# Choosing a silicon nanowire cross-section that tolerates shape errors

An elliptic silicon wire runs along [110] on a (001) wafer, with a cross-section of 21.2 nm². Its electrons should occupy valley group A, the two valleys along the vertical axis $z$, which have the light transport mass. The etch holds the width-to-height ratio $a/b$ only to about ±18 %. At fixed area, such an error may raise the lowest A level by no more than 3 meV, and group B, the four in-plane valleys, must stay at least 80 meV above A. Which $a/b$ should be drawn on the mask?

The levels come from a variational effective-mass calculation with hard walls and parabolic valleys. In panel (b), each axis is rescaled by its inverse mass $w$ (in units of $1/m_0$), so that both groups fall on one curve; $c=\hbar^2/2m_0$.

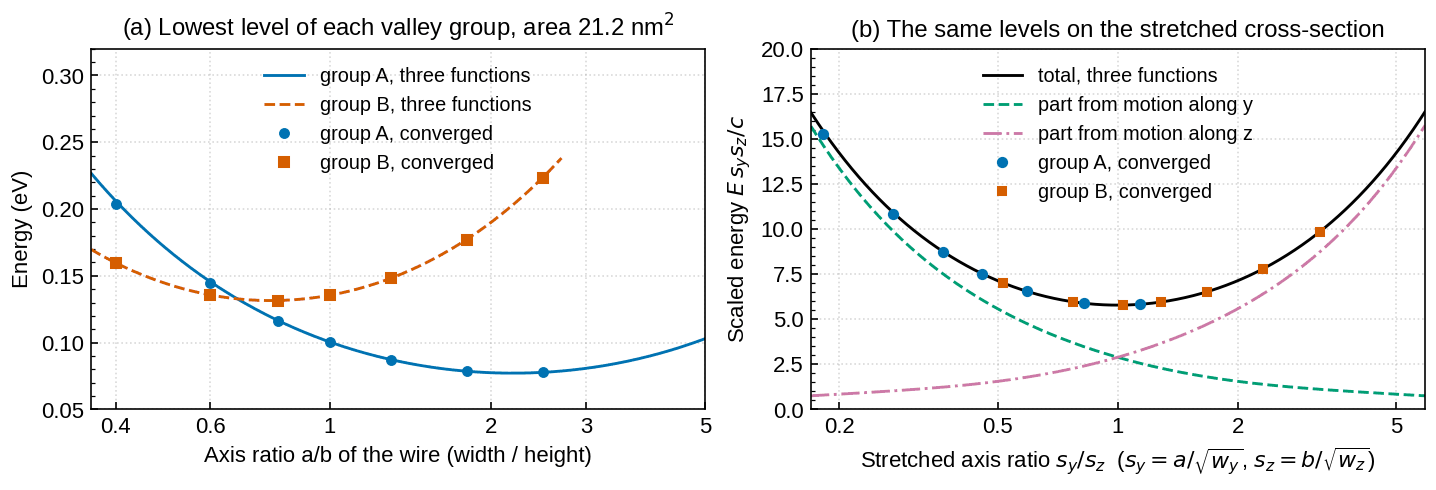

**What sets the sensitivity.** Raise $a/b$ by a small fraction $\varepsilon$ at constant area. The width grows by $\varepsilon/2$ and the height shrinks by $\varepsilon/2$. Kinetic energy goes as the inverse square of length, so the $y$ part falls by $\varepsilon E_y$ and the $z$ part rises by $\varepsilon E_z$:

$$\delta E=\varepsilon\,(E_z-E_y).$$

The adjustment of the wave function enters only at second order. The vertical distance between the teal and pink curves is therefore the shape sensitivity itself.

**Test the round wire.** For group A, $a/b=1$ lies at 0.46 on the axis of panel (b). There teal reads about 6 and pink about 1.5, a difference of 60 % of the total. The level is at 0.10 eV, so an 18 % error moves it by about $0.18\times0.6\times100\approx11$ meV. The round wire fails, and the distance between the two groups in panel (a) at this ratio rules it out a second time.

**Find the stable shape.** The first-order shift vanishes where teal and pink meet. Multiply the abscissa of that crossing by $\sqrt{w_y/w_z}=\sqrt{0.928/0.193}=2.19$ to return to the real wire. The result is the bottom of the blue curve in panel (a). The level is stable there because what the electron gains from more width, it loses to less height.

**Choice: $a/b=2.2$**, a wire about 7.7 nm wide and 3.5 nm high.

**Margin.** The tolerance spans ratios from 1.8 to 2.6.

- *Level shift:* the worse edge is 1.8, where A lies 1.4 meV above its minimum, about half the allowance.
- *Valley separation:* this is also smallest at 1.8. The orange and blue markers there are nearly 0.10 eV apart, which leaves just under 20 meV in hand.

The cancellation protects against shape errors only. Every level scales as one over the area, so a 2 % area error shifts A by about 1.5 meV, as much as the entire shape tolerance.

Timing: a run of the calculation behind this needed 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
